\section{Column approximation and dislocation invisibility}

A dislocation changes a two-beam image through $\mathbf g\cdot\mathbf R$, where $\mathbf g$ is the excited reflection and $\mathbf R$ the displacement field. This page derives the column equations, checks the isotropic field of a straight dislocation, and finds every case in which the line leaves the column equations unchanged. The final section applies the result to $\tfrac a2\langle110\rangle$ dislocations in aluminium.

\section{Premises and conventions}

\begin{enumerate}
\item Plane waves are written $e^{2\pi i\mathbf k\cdot\mathbf r}$, so wave vectors and $\mathbf g$ contain no factor $2\pi$. The unit vector $\hat{\mathbf z}$ is the foil normal and points towards the exit face.
\item Scattering is elastic and without absorption. Two beams are kept, with wave vectors $\mathbf k$ and $\mathbf k+\mathbf g$. The foil is set so that $\mathbf g\perp\hat{\mathbf z}$, and $k_z>0$.
\item The crystal is centrosymmetric, with the origin chosen so that $U_{\mathbf g}=U_{-\mathbf g}>0$.
\item The potential of the deformed crystal at $\mathbf r$ equals that of the perfect crystal at $\mathbf r-\mathbf R(\mathbf r)$.
\item The beam amplitudes vary slowly: their second derivatives are dropped. In the column approximation their first derivatives across $\hat{\mathbf z}$ are dropped as well.
\item The dislocation is straight, with unit line direction $\mathbf u$. Its field is that of an infinite isotropic elastic body with Poisson ratio $0<\nu<\tfrac12$. A circuit that is right-handed about $\mathbf u$ gives $\oint d\mathbf R=\mathbf b$, and $\mathbf b$ is a lattice vector.
\end{enumerate}

\section{From the wave equation to a column}

With the mean potential absorbed in $K$, the wave function obeys
\begin{equation}
\nabla^2\psi+4\pi^2\Big[K^2+\sum_{\mathbf h\neq0}U_{\mathbf h}\,e^{2\pi i\mathbf h\cdot(\mathbf r-\mathbf R)}\Big]\psi=0 .
\label{wave}
\end{equation}
The displacement thus multiplies $U_{\mathbf g}$ by $e^{-2\pi i\mathbf g\cdot\mathbf R}$ and $U_{-\mathbf g}$ by $e^{+2\pi i\mathbf g\cdot\mathbf R}$. Insert
\begin{equation}
\psi=\phi_0(\mathbf r)\,e^{2\pi i\mathbf k\cdot\mathbf r}+\phi_g(\mathbf r)\,e^{2\pi i(\mathbf k+\mathbf g)\cdot\mathbf r},\qquad |\mathbf k|=K ,
\end{equation}
and collect the terms that belong to each of the two plane waves. For the diffracted wave, the Laplacian produces
\begin{equation}
\nabla^2\phi_g+4\pi i(\mathbf k+\mathbf g)\cdot\nabla\phi_g-4\pi^2|\mathbf k+\mathbf g|^2\phi_g .
\end{equation}
Premise 5 removes the first term and leaves $4\pi i k_z\,d\phi_g/dz$ of the second, because $g_z=0$. The direct wave is treated in the same way, and its terms in $K^2-|\mathbf k|^2$ cancel. Hence
\begin{align}
4\pi i k_z\frac{d\phi_0}{dz}&=-4\pi^2U_{\mathbf g}\,e^{2\pi i\mathbf g\cdot\mathbf R}\phi_g ,\\
4\pi i k_z\frac{d\phi_g}{dz}&=-4\pi^2\big(K^2-|\mathbf k+\mathbf g|^2\big)\phi_g-4\pi^2U_{\mathbf g}\,e^{-2\pi i\mathbf g\cdot\mathbf R}\phi_0 .
\end{align}
Define the extinction distance and the deviation parameter by
\begin{equation}
\xi_g=\frac{k_z}{U_{\mathbf g}},\qquad s=\frac{K^2-|\mathbf k+\mathbf g|^2}{2k_z}.
\end{equation}
With this sign, $s>0$ means that the reciprocal lattice point lies inside the Ewald sphere. Division by $4\pi i k_z$ gives
\begin{align}
\frac{d\phi_0}{dz}&=\frac{i\pi}{\xi_g}\,e^{2\pi i\mathbf g\cdot\mathbf R}\phi_g ,\\
\frac{d\phi_g}{dz}&=2\pi i s\,\phi_g+\frac{i\pi}{\xi_g}\,e^{-2\pi i\mathbf g\cdot\mathbf R}\phi_0 .
\end{align}
No derivative across $\hat{\mathbf z}$ remains. Each column parallel to $\hat{\mathbf z}$ is therefore solved by itself, with $\phi_0=1$ and $\phi_g=0$ at the entrance face.

Now move the phase into the diffracted amplitude, $D=\phi_g\,e^{2\pi i\mathbf g\cdot\mathbf R}$. The product rule adds $2\pi i\,(\mathbf g\cdot d\mathbf R/dz)\,D$ to the derivative, so that
\begin{equation}
\boxed{\;
\frac{d\phi_0}{dz}=\frac{i\pi}{\xi_g}D,\qquad
\frac{dD}{dz}=\frac{i\pi}{\xi_g}\phi_0+2\pi i\,(s+\beta)\,D,\qquad
\beta=\mathbf g\cdot\frac{d\mathbf R}{dz}\;}
\label{column}
\end{equation}
Since $|D|=|\phi_g|$, both exit intensities follow from \eqref{column}. The displacement enters through the replacement $s\to s+\beta$.

The field $\mathbf R$ of a dislocation is multivalued and jumps by $\pm\mathbf b$ across a cut. There $\mathbf g\cdot\mathbf R$ jumps by the integer $\pm\mathbf g\cdot\mathbf b$, so $e^{2\pi i\mathbf g\cdot\mathbf R}$ is continuous. The cut adds nothing to $\beta$, which is evaluated from the continuous branch.

If $\beta=0$ along a column, \eqref{column} is the system for a perfect crystal with the same entrance values, and both intensities equal those of the perfect crystal. We call a line \emph{strictly invisible} when $\beta=0$ at all points around it.

\section{The displacement field}

Split the Burgers vector into screw and edge parts, $\mathbf b=b_s\mathbf u+\mathbf b_e$ with $b_s=\mathbf b\cdot\mathbf u$. Let $\mathbf e_1$ point along $\mathbf b_e$, and let $\mathbf e_2=\mathbf u\times\mathbf e_1$. In the plane normal to the line, $X=r\cos\varphi$ and $Y=r\sin\varphi$ are the coordinates along $\mathbf e_1$ and $\mathbf e_2$. The angle $\varphi$ is therefore measured from $\mathbf b_e$; for a pure screw its origin is arbitrary. The field is
\begin{equation}
\mathbf R=\frac1{2\pi}\left[\mathbf b\,\varphi+\mathbf b_e\frac{\sin2\varphi}{4(1-\nu)}+(\mathbf b\times\mathbf u)\left(\kappa\ln\frac r{r_0}+\frac{\cos2\varphi}{4(1-\nu)}\right)\right],\quad
\kappa=\frac{1-2\nu}{2(1-\nu)} .
\label{field}
\end{equation}
The length $r_0$ fixes a rigid shift and drops out of $\beta$. Three checks show that \eqref{field} is a dislocation field.

\textbf{Closure.} One right-handed turn raises $\varphi$ by $2\pi$ and restores all other terms, so $\oint d\mathbf R=\mathbf b$.

\textbf{Equilibrium.} Without body forces, an isotropic body satisfies
\begin{equation}
(1-2\nu)\nabla^2\mathbf R+\nabla(\nabla\cdot\mathbf R)=0 .
\label{navier}
\end{equation}
The screw part $b_s\mathbf u\varphi/2\pi$ is harmonic and has no divergence, so it satisfies \eqref{navier}. For the edge part, $\mathbf b\times\mathbf u=-b_e\mathbf e_2$ with $b_e=|\mathbf b_e|$. Using $\sin2\varphi=2XY/r^2$ and $\cos2\varphi=(X^2-Y^2)/r^2$, differentiation gives
\begin{equation}
\nabla\cdot\mathbf R=\frac{b_e}{2\pi}\,\frac{Y}{2(1-\nu)r^4}\Big[-2(1-\nu)r^2+(Y^2-X^2)-(1-2\nu)r^2+2X^2\Big]
=-\frac{b_e}{2\pi}\,\frac{1-2\nu}{1-\nu}\,\frac{Y}{r^2}.
\end{equation}
The gradient of $Y/r^2$ is $(-\sin2\varphi,\cos2\varphi)/r^2$. Both $\varphi$ and $\ln r$ are harmonic, while $\nabla^2$ multiplies $\sin2\varphi$ and $\cos2\varphi$ by $-4/r^2$. Therefore
\begin{equation}
(1-2\nu)\nabla^2\mathbf R=\frac{b_e}{2\pi}\,\frac{1-2\nu}{1-\nu}\,\frac{(-\sin2\varphi,\;\cos2\varphi)}{r^2}=-\nabla(\nabla\cdot\mathbf R),
\end{equation}
which is \eqref{navier}.

\textbf{No line force.} Let $G$ be the shear modulus. Hooke's law with Lam\'e constant $2G\nu/(1-2\nu)$ gives, for the edge part,
\begin{equation}
\sigma_{rr}=-\frac{Gb_e}{2\pi(1-\nu)}\frac{\sin\varphi}{r},\qquad
\sigma_{r\varphi}=\frac{Gb_e}{2\pi(1-\nu)}\frac{\cos\varphi}{r}.
\end{equation}
The traction on a cylinder around the line has components proportional to $(-\sin2\varphi,\cos2\varphi)$ along $\mathbf e_1,\mathbf e_2$, and these integrate to zero over a turn. The screw part has $\sigma_{r\varphi}=\sigma_{rr}=\sigma_{ru}=0$ and exerts no traction on the cylinder. The core thus carries no net force.

\section{The invisibility criteria}

Let $\alpha$ be the angle between $\hat{\mathbf z}$ and $\mathbf u$. If $\alpha\neq0,\pi$, the projection of $\hat{\mathbf z}$ on the plane normal to $\mathbf u$ has length $\sin\alpha$ and makes some angle $\psi$ with $\mathbf e_1$. The field does not vary along $\mathbf u$, so
\begin{equation}
\frac{d}{dz}=\sin\alpha\left[\cos(\varphi-\psi)\frac{\partial}{\partial r}-\frac{\sin(\varphi-\psi)}{r}\frac{\partial}{\partial\varphi}\right].
\end{equation}
Applied to \eqref{field}, this yields
\begin{equation}
\begin{aligned}
\beta=\frac{\sin\alpha}{2\pi r}\Big\{&\kappa\,\mathbf g\cdot(\mathbf b\times\mathbf u)\cos(\varphi-\psi)\\
&-\sin(\varphi-\psi)\Big[\mathbf g\cdot\mathbf b+\frac{\mathbf g\cdot\mathbf b_e\cos2\varphi-\mathbf g\cdot(\mathbf b\times\mathbf u)\sin2\varphi}{2(1-\nu)}\Big]\Big\}.
\end{aligned}
\label{beta}
\end{equation}

\textbf{Sufficiency.} If $\mathbf g\cdot\mathbf b$, $\mathbf g\cdot\mathbf b_e$ and $\mathbf g\cdot(\mathbf b\times\mathbf u)$ are all zero, then $\beta=0$.

\textbf{Necessity.} Suppose $\beta=0$ on a small circle around the line, so that every $\varphi$ occurs. At $\varphi=\psi$ the second line of \eqref{beta} vanishes, and $\kappa>0$ forces $\mathbf g\cdot(\mathbf b\times\mathbf u)=0$. What remains requires
\begin{equation}
\mathbf g\cdot\mathbf b+\frac{\mathbf g\cdot\mathbf b_e}{2(1-\nu)}\cos2\varphi=0
\end{equation}
wherever $\sin(\varphi-\psi)\neq0$, and by continuity for all $\varphi$. A constant and $\cos2\varphi$ are linearly independent, so both coefficients vanish.

For a line not parallel to $\hat{\mathbf z}$, strict invisibility is therefore equivalent to
\begin{equation}
\boxed{\;\mathbf g\cdot\mathbf b=0,\qquad \mathbf g\cdot\mathbf b_e=0,\qquad \mathbf g\cdot(\mathbf b\times\mathbf u)=0\;}
\label{criteria}
\end{equation}
A line parallel to $\hat{\mathbf z}$ has $d\mathbf R/dz=0$ and is strictly invisible for every $\mathbf g$. The three characters of line reduce \eqref{criteria} as follows.

\begin{itemize}
\item \textbf{Screw.} Here $\mathbf b_e=0$ and $\mathbf b\times\mathbf u=0$. The condition is $\mathbf g\cdot\mathbf b=0$.
\item \textbf{Edge.} Here $\mathbf b_e=\mathbf b$. The conditions are $\mathbf g\cdot\mathbf b=0$ and $\mathbf g\cdot(\mathbf b\times\mathbf u)=0$, which together mean $\mathbf g\parallel\mathbf u$.
\item \textbf{Mixed.} The three vectors in \eqref{criteria} have the triple product
\begin{equation}
\mathbf b\cdot\big[\mathbf b_e\times(\mathbf b\times\mathbf u)\big]=-b_s b_e^2\neq0 .
\end{equation}
They span space, so \eqref{criteria} forces $\mathbf g=0$. No reflection makes a mixed line strictly invisible.
\end{itemize}

Thus $\mathbf g\cdot\mathbf b=0$ removes the term in $\mathbf b\,\varphi$ for every character of line, but it suffices by itself for the screw alone.

\section{Illustration: $\tfrac a2[1\bar10]$ lines in aluminium}

Take $\mathbf b=\tfrac a2[1\bar10]$ and three line directions in the plane $(111)$: the screw with $\mathbf u\parallel[1\bar10]$, the edge with $\mathbf u\parallel[11\bar2]$, and the $60^\circ$ mixed line with $\mathbf u\parallel[10\bar1]$. The cube edge $a$ cancels in all products with $\mathbf g$. Each entry below lists $\mathbf g\cdot\mathbf b$, $\mathbf g\cdot\mathbf b_e$ and $\mathbf g\cdot(\mathbf b\times\mathbf u)$, in this order.

\begin{center}
\begin{tabular}{lccc}
line & $\mathbf g=111$ & $\mathbf g=200$ & $\mathbf g=220$\\ \hline
screw & $0,\;0,\;0$ & $1,\;0,\;0$ & $0,\;0,\;0$\\
edge & $0,\;0,\;1.22$ & $1,\;1,\;0.816$ & $0,\;0,\;1.63$\\
$60^\circ$ & $0,\;0,\;1.06$ & $1,\;\tfrac12,\;0.707$ & $0,\;-\tfrac12,\;1.41$
\end{tabular}
\end{center}

For foils in which the line is not parallel to $\hat{\mathbf z}$, the screw is strictly invisible in $111$ and $220$, but not in $200$. The edge would need $\mathbf g\parallel[11\bar2]$. In every member of the families $\{111\}$, $\{200\}$ and $\{220\}$ the nonzero indices have equal magnitude, so none of them meets this condition.

The residual $\beta$ of the edge line needs a Poisson ratio. The compiled room-temperature constants of Al listed by D. N. Blaschke are $C_{11}=106.75$ GPa, $C_{12}=60.41$ GPa and $C_{44}=28.34$ GPa. We replace the cubic crystal by the isotropic body of its Voigt average, with bulk modulus $B$ and shear modulus $G$:
\begin{equation}
B=\frac{C_{11}+2C_{12}}3,\qquad G=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad \nu=\frac{3B-2G}{2(3B+G)}=0.345.
\end{equation}

Choose the foil normal $\hat{\mathbf z}=[1\bar10]/\sqrt2$. It is parallel to $\mathbf b$ and perpendicular to $\mathbf u$ and to both $\mathbf g=111$ and $\mathbf g=220$. Then $\alpha=90^\circ$ and $\psi=0$. Consider a column at lateral distance $|Y|$ from the line, and let $\tau=X/|Y|$ measure depth from the level of the line. With $\mathbf g\cdot\mathbf b=\mathbf g\cdot\mathbf b_e=0$, equation \eqref{beta} becomes
\begin{equation}
\beta=\frac{\mathbf g\cdot(\mathbf b\times\mathbf u)}{2\pi|Y|}\,h(\tau),\qquad
h(\tau)=\frac{\kappa\,\tau}{1+\tau^2}+\frac{\tau}{(1-\nu)(1+\tau^2)^2}.
\end{equation}
The function $h$ is odd, so the line detunes the column in opposite senses above and below its own level. Setting $dh/d\tau=0$ gives a quadratic equation in $\tau^2$,
\begin{equation}
(1-2\nu)\tau^4+6\tau^2-(3-2\nu)=0,\qquad
\tau_m^2=\frac{-3+\sqrt{9+(1-2\nu)(3-2\nu)}}{1-2\nu}.
\end{equation}
This is its one positive root. Since $h$ is positive for $\tau>0$ and tends to zero at $\tau=0$ and $\tau\to\infty$, the root marks the maximum. Here $\tau_m=0.615$ and $h(\tau_m)=0.600$.

For a column at $|Y|=10$ nm, the largest detuning is
\begin{equation}
\beta_{\max}=0.0117\ \mathrm{nm^{-1}}\ \ (\mathbf g=111),\qquad
\beta_{\max}=0.0156\ \mathrm{nm^{-1}}\ \ (\mathbf g=220).
\end{equation}
To compare detuning with coupling, take an assumed extinction distance $\xi_g=60$ nm for $\mathbf g=111$. In \eqref{column} at $s=0$, the detuning coefficient $2\pi\beta$ and the coupling coefficient $\pi/\xi_g$ then have the largest ratio
\begin{equation}
2\,\xi_g\,\beta_{\max}=1.40.
\end{equation}
In this model the ratio exceeds 1: although $\mathbf g\cdot\mathbf b=0$, the detuning coefficient of the edge line rises above the coupling coefficient in this column. The screw with the same Burgers vector and the same reflection has $\beta=0$.

The edge line detunes the columns beside it, whereas the screw leaves them unchanged, as the plot of $2\xi_g\beta$ against depth shows for $\mathbf g=111$, $s=0$ and $\xi_g=60$ nm. For the edge, the detuning coefficient rises above the coupling coefficient in the columns at $|Y|=5$ nm and 10 nm, but stays below it at 20 nm. Only the side $X>0$ is drawn; at $-X$ the detuning has the opposite sign.

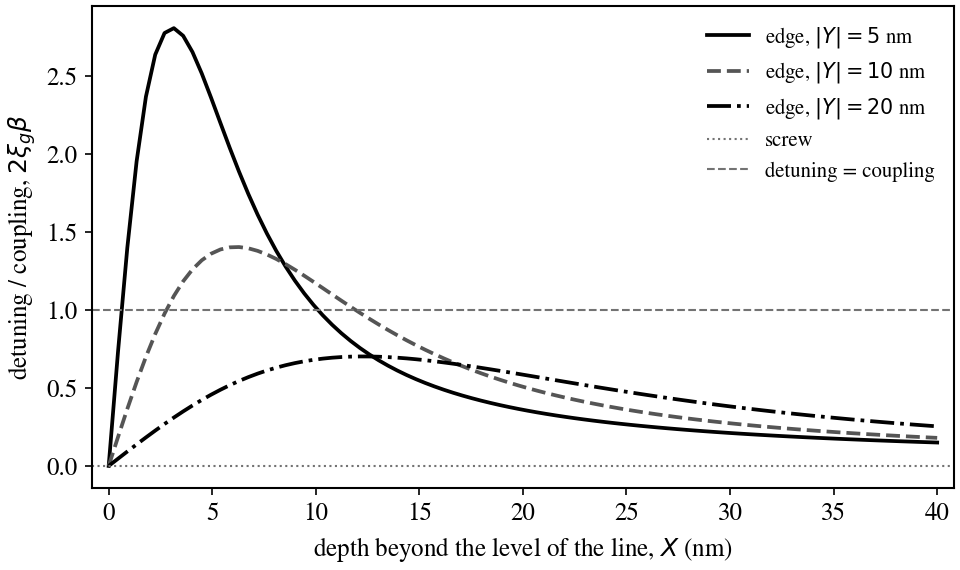

